\section*{Wreath product groups: order, classes and spin generating functions}

\subsection*{Statement}

Let $G$ be a group of permutations of the $m$ identical nuclei of one rotor. It has $c$ classes and $c$ complex irreducible representations (irreps) $U_\alpha$, of dimension $d_\alpha$ and character $\chi_\alpha$. For $n$ equivalent rotors, the wreath product $G\wr S_n$ consists of the elements $(g;\sigma)$, with $g=(g_1,\dots,g_n)\in G^n$ and $\sigma\in S_n$, multiplied as
\begin{equation}
(g;\sigma)(h;\tau)=(g';\sigma\tau),\qquad g'_i=g_i\,h_{\sigma^{-1}(i)} .
\end{equation}

\textbf{Order and classes.} The order is $|G|^n n!$. The classes, and likewise the irreps, are labelled by $c$-tuples of partitions $\Lambda=(\lambda_1,\dots,\lambda_c)$ whose sizes $n_\alpha$ add up to $n$. Their number $k_n$ obeys
\begin{equation}\label{eq:classes}
\sum_{n\ge0}k_nt^n=\prod_{j\ge1}(1-t^j)^{-c}.
\end{equation}
With $\chi^\lambda$ the symmetric-group character of the partition $\lambda$,
\begin{equation}\label{eq:dim}
\dim\Lambda=n!\prod_\alpha\frac{d_\alpha^{\,n_\alpha}\,\chi^{\lambda_\alpha}(1)}{n_\alpha!}.
\end{equation}

\textbf{Spin generating functions.} Give each one-nucleus spin state $s$ a weight $w_s$, put $p_l=\sum_s w_s^l$, and let $\nu_l$ count the $l$-cycles of a permutation. Define the inner and outer cycle indices, for $\lambda$ of size $r$, by
\begin{equation}
Z_\alpha^{(k)}=\frac1{|G|}\sum_{g\in G}\chi_\alpha(g)^*\prod_l p_{kl}^{\,\nu_l(g)},\qquad
Y_\lambda(s_1,s_2,\dots)=\frac1{r!}\sum_{\sigma\in S_r}\chi^\lambda(\sigma)\prod_k s_k^{\,\nu_k(\sigma)},
\end{equation}
with $Y_\emptyset=1$. The multiplicity of $\Lambda$ among the spin states with $N_s$ nuclei in state $s$ is the coefficient of $\prod_s w_s^{N_s}$ in
\begin{equation}\label{eq:spin}
F_\Lambda=\prod_\alpha Y_{\lambda_\alpha}\bigl(Z_\alpha^{(1)},Z_\alpha^{(2)},\dots\bigr).
\end{equation}

\subsection*{Isobutane}

Number the methyl protons of $(\mathrm{CH_3})_3\mathrm{CH}$ as 123, 456 and 789, so that the threefold rotation of the frame is $C=(147)(258)(369)$. The tenth proton is not permuted and is traced out. Take $G=C_3$, with irreps in the order $A,E_+,E_-$. Then $C_3\wr S_3$ has order 162 and 22 classes. With weights $u,v$ for spin up and down, the inner indices for $A$ and for either $E_\pm$ are
\begin{equation}\label{eq:ae}
a_k=\frac{p_k^3+2p_{3k}}3=(u^k+v^k)(u^{2k}+v^{2k}),\qquad
e_k=\frac{p_k^3-p_{3k}}3=(uv)^k(u^k+v^k).
\end{equation}
The outer indices are
\begin{equation}\label{eq:outer}
Y_{[1]}=s_1,\quad Y_{[2],[1^2]}=\frac{s_1^2\pm s_2}2,\quad
Y_{[3],[1^3]}=\frac{s_1^3\pm3s_1s_2+2s_3}6,\quad Y_{[21]}=\frac{s_1^3-s_3}3 .
\end{equation}
Setting $u=v=1$ gives the total multiplicities below. A count of 2 includes the partner with $E_+$ and $E_-$ exchanged.

\begin{center}
\begin{tabular}{lccc}
$\Lambda$ & count & $\dim\Lambda$ & $F_\Lambda(1,1)$\\ \hline
$([3],\emptyset,\emptyset)$ & 1 & 1 & 20\\
$([21],\emptyset,\emptyset)$ & 1 & 2 & 20\\
$([1^3],\emptyset,\emptyset)$ & 1 & 1 & 4\\
$([2],[1],\emptyset)$ & 2 & 3 & 20\\
$([1^2],[1],\emptyset)$ & 2 & 3 & 12\\
$([1],[2],\emptyset)$ & 2 & 3 & 12\\
$([1],[1^2],\emptyset)$ & 2 & 3 & 4\\
$([1],[1],[1])$ & 1 & 6 & 16\\
$(\emptyset,[3],\emptyset)$ & 2 & 1 & 4\\
$(\emptyset,[21],\emptyset)$ & 2 & 2 & 2\\
$(\emptyset,[1^3],\emptyset)$ & 2 & 1 & 0\\
$(\emptyset,[2],[1])$ & 2 & 3 & 6\\
$(\emptyset,[1^2],[1])$ & 2 & 3 & 2
\end{tabular}
\end{center}

The products of the three columns add up to $2^9=512$.

The feasible pure permutations are taken to be those generated by the methyl turns and $C$. They form the even subgroup $C_3\wr C_3$, of order 81; the odd exchanges of two rotors serve here to label spin states. By the Pauli principle, each spin species of the even subgroup combines with rotation--torsion levels of the complex conjugate species. Summed level populations therefore measure spin-species populations.

\subsection*{Inverse problem}

Assume a model sample with the spin density operator
\begin{equation}\label{eq:rho}
\rho\propto y^{N_E}\,\mathrm{diag}(u,v)^{\otimes9},\qquad u=\frac{1+P}2,\quad v=\frac{1-P}2 .
\end{equation}
Here $N_E$ counts the rotors of type $E_\pm$, and $y>0$ is the extra weight of each. The parameter $P$, with $|P|<1$, equals the proton polarisation when $y=1$. Both are to be found from three population ratios, made for this exercise and rounded, with independent standard errors $\sigma_A,\sigma_E,\sigma_R$:
\begin{itemize}
\item Among molecules with three $A$ rotors, the fraction with a spin state invariant under $C$ is $f_A^{\rm obs}=0.622\pm0.005$.
\item Among molecules with three $E_+$ or three $E_-$ rotors, that fraction is $f_E^{\rm obs}=0.67\pm0.01$.
\item The ratio of molecules with $N_E=1$ to those with $N_E=0$ is $R^{\rm obs}=0.71\pm0.02$.
\end{itemize}

\textbf{Solution.} With $x=P^2$, the model gives
\begin{equation}\label{eq:ratios}
f_A=\frac{3+11x+17x^2+x^3}{8(1+x)^2},\qquad f_E=\frac{1+x}2,\qquad R=3y\,\frac{1-x}{1+x}.
\end{equation}
The sign of $P$ is thus undetermined. Weighted least squares, with errors carried to first order, yields
\begin{equation}\label{eq:result}
|P|=0.598\pm0.006,\qquad y=0.500\pm0.016,
\end{equation}
with correlation coefficient $\kappa=0.49$.

\subsection*{Proof of the statement}

There are $|G|^n$ choices of $g$ and $n!$ of $\sigma$, which gives the order. To each $j$-cycle of $\sigma$ attach the product $g_ig_{\sigma^{-1}(i)}\cdots g_{\sigma^{1-j}(i)}$. Conjugation by $(h;1)$ replaces $g_i$ by $h_ig_ih_{\sigma^{-1}(i)}^{-1}$. It conjugates the product within $G$, and successive choices of the $h_i$ reduce all factors but one to the identity. Conjugation by $S_n$ relabels the rotors. A class is therefore specified by the lengths of the cycles whose products lie in each class of $G$, that is, by $c$ partitions. Each pair of a length $j$ and a class may occur any number of times and contributes a factor $(1-t^j)^{-1}$, proving \eqref{eq:classes}.

An irrep of $G^n$ containing $n_\alpha$ factors $U_\alpha$ has the stabiliser $\prod_\alpha G\wr S_{n_\alpha}$, to which it extends by permutation of equal factors. By Clifford's theorem, multiplying by irreps $\lambda_\alpha$ of the $S_{n_\alpha}$ and inducing gives each irrep of $G\wr S_n$ once. The stabiliser has index $n!/\prod_\alpha n_\alpha!$, whence \eqref{eq:dim}.

Decompose the spin space of one rotor as $\bigoplus_\alpha U_\alpha\otimes M_\alpha$. The operator $\Omega$ that multiplies each product state by its weights commutes with $G$. A product state is fixed by $g$ when the spins are equal along each cycle, so $\mathrm{tr}(g\Omega^k)=\prod_l p_{kl}^{\nu_l(g)}$. Character projection then shows that $Z_\alpha^{(k)}$ is the trace of $\Omega^k$ on $M_\alpha$.

For $n$ rotors, the multiplicity space of $\Lambda$ is the product over $\alpha$ of the multiplicity spaces of $\lambda_\alpha$ in $M_\alpha^{\otimes n_\alpha}$. On the latter tensor power, the same cycle argument gives the trace $\prod_k(Z_\alpha^{(k)})^{\nu_k(\sigma)}$ for $\sigma\,\Omega^{\otimes n_\alpha}$. Projection with $\chi^{\lambda_\alpha}$ proves \eqref{eq:spin}.

\subsection*{Proof of the solution and its errors}

By \eqref{eq:rho}, the population of $\Lambda$ is proportional to $y^{N_E}F_\Lambda(u,v)\dim\Lambda$. The irreps $[3]$ and $[1^3]$ are invariant under $C$, whereas $[21]$ contains no invariant vector. From \eqref{eq:outer},
\begin{equation}
f_A=\frac{a_1^3+2a_3}{3a_1^3},\qquad f_E=\frac{e_1^3+2e_3}{3e_1^3},\qquad R=\frac{6y\,a_1^2e_1}{a_1^3}.
\end{equation}
Equation \eqref{eq:ae} with $u+v=1$ and $uv=(1-x)/4$ gives
\begin{equation}
a_1=\frac{1+x}2,\quad e_1=\frac{1-x}4,\quad
\frac{a_3}{a_1^3}=\frac{(1+3x)(1+14x+x^2)}{16(1+x)^2},\quad \frac{e_3}{e_1^3}=\frac{1+3x}4 ,
\end{equation}
and \eqref{eq:ratios} follows. The slopes
\begin{equation}
f_A'=\frac{5+23x+3x^2+x^3}{8(1+x)^3},\qquad f_E'=\frac12
\end{equation}
are positive on $0\le x<1$, so each fraction separately fixes $x$: $f_A^{\rm obs}$ gives 0.359 and $f_E^{\rm obs}$ gives 0.340.

For every such $x$ the third datum is matched by
\begin{equation}\label{eq:y}
y=\frac{R^{\rm obs}}3\,\frac{1+x}{1-x}.
\end{equation}
It remains to minimise $Q=(f_A-f_A^{\rm obs})^2/\sigma_A^2+(f_E-f_E^{\rm obs})^2/\sigma_E^2$. Since both functions increase, the minimum lies between the two separate solutions and satisfies
\begin{equation}\label{eq:normal}
\frac{f_A'\,(f_A-f_A^{\rm obs})}{\sigma_A^2}+\frac{f_E-f_E^{\rm obs}}{2\sigma_E^2}=0 .
\end{equation}
The root is $x=0.3571$, with $Q=0.83$ for one degree of freedom.

Let the data deviate from error-free values by $\delta f_A,\delta f_E,\delta R$, with $0<x<1$. To first order, \eqref{eq:normal} gives
\begin{equation}
\delta x=\frac1J\left(\frac{f_A'\,\delta f_A}{\sigma_A^2}+\frac{\delta f_E}{2\sigma_E^2}\right),\qquad
J=\frac{f_A'^2}{\sigma_A^2}+\frac1{4\sigma_E^2}.
\end{equation}
Independence of the data implies $\sigma_x^2=J/J^2=1/J$. At the fitted point $f_A'=0.682$ and $\sigma_x=0.0069$. Differentiating $|P|=\sqrt x$ and \eqref{eq:y},
\begin{equation}
\delta|P|=\frac{\delta x}{2|P|},\qquad \frac{\delta y}y=\frac{\delta R}R+\frac{2\,\delta x}{1-x^2}.
\end{equation}
Because $\delta x$ does not involve $\delta R$,
\begin{equation}
\sigma_P=\frac{\sigma_x}{2|P|},\qquad
\frac{\sigma_y^2}{y^2}=\frac{\sigma_R^2}{R^2}+\frac{4\sigma_x^2}{(1-x^2)^2},\qquad
\kappa=\frac{2\sigma_x}{1-x^2}\,\frac y{\sigma_y},
\end{equation}
which gives \eqref{eq:result}. The error of $R$ supplies the share $1-\kappa^2=0.76$ of the variance of $y$.

The ratio $R$ fixes one combination of $x$ and $y$; read with $P=0$, it would give $y=0.237$, less than half the fitted value. The two parameters are separated by $f_A$ and $f_E$, whose dependence on $x$ comes from the terms $a_3$ and $e_3$ that the three-cycles of the outer group introduce.

How do the two fractions fix $|P|$ without knowledge of $y$? Plotted from \eqref{eq:ratios} with $x=P^2$, $f_A$ rises from $3/8$ and $f_E$ from $1/2$ to 1 as $|P|\to1$, whatever the value of $y$; both are flat at $P=0$, so they would determine a small $|P|$ poorly. They reach the observed values (horizontal lines) at $|P|=0.599$ and $0.583$, respectively, and the fit $|P|=0.598$ (vertical line) lies close to the first because $f_A$ is steeper there and has the smaller error.

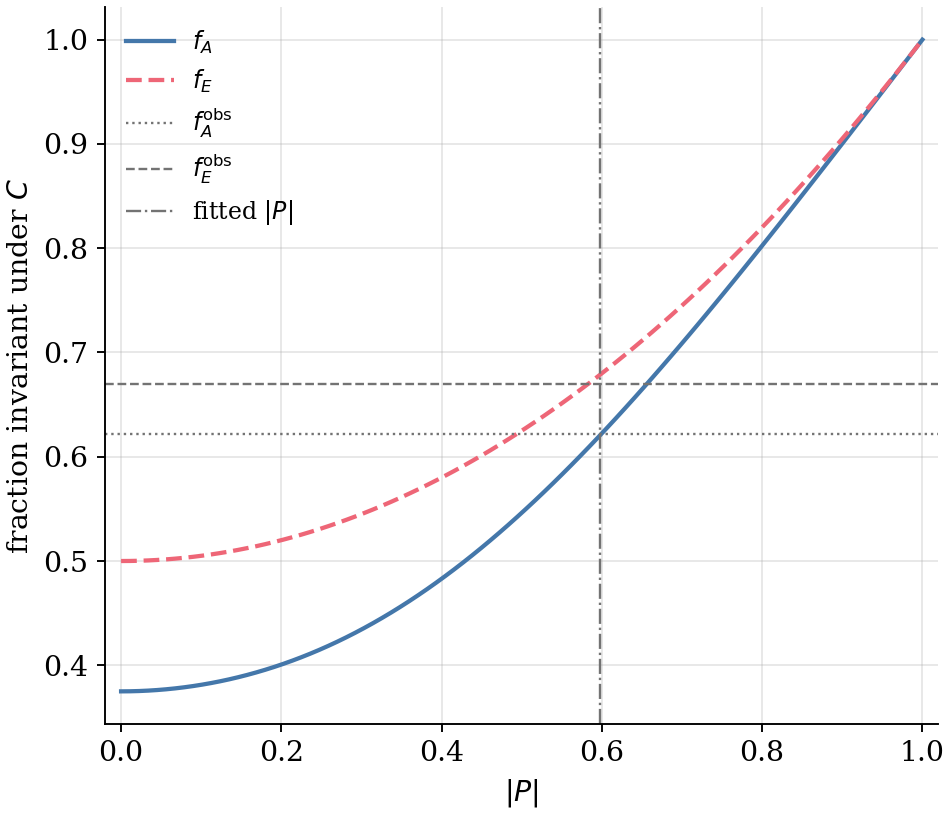

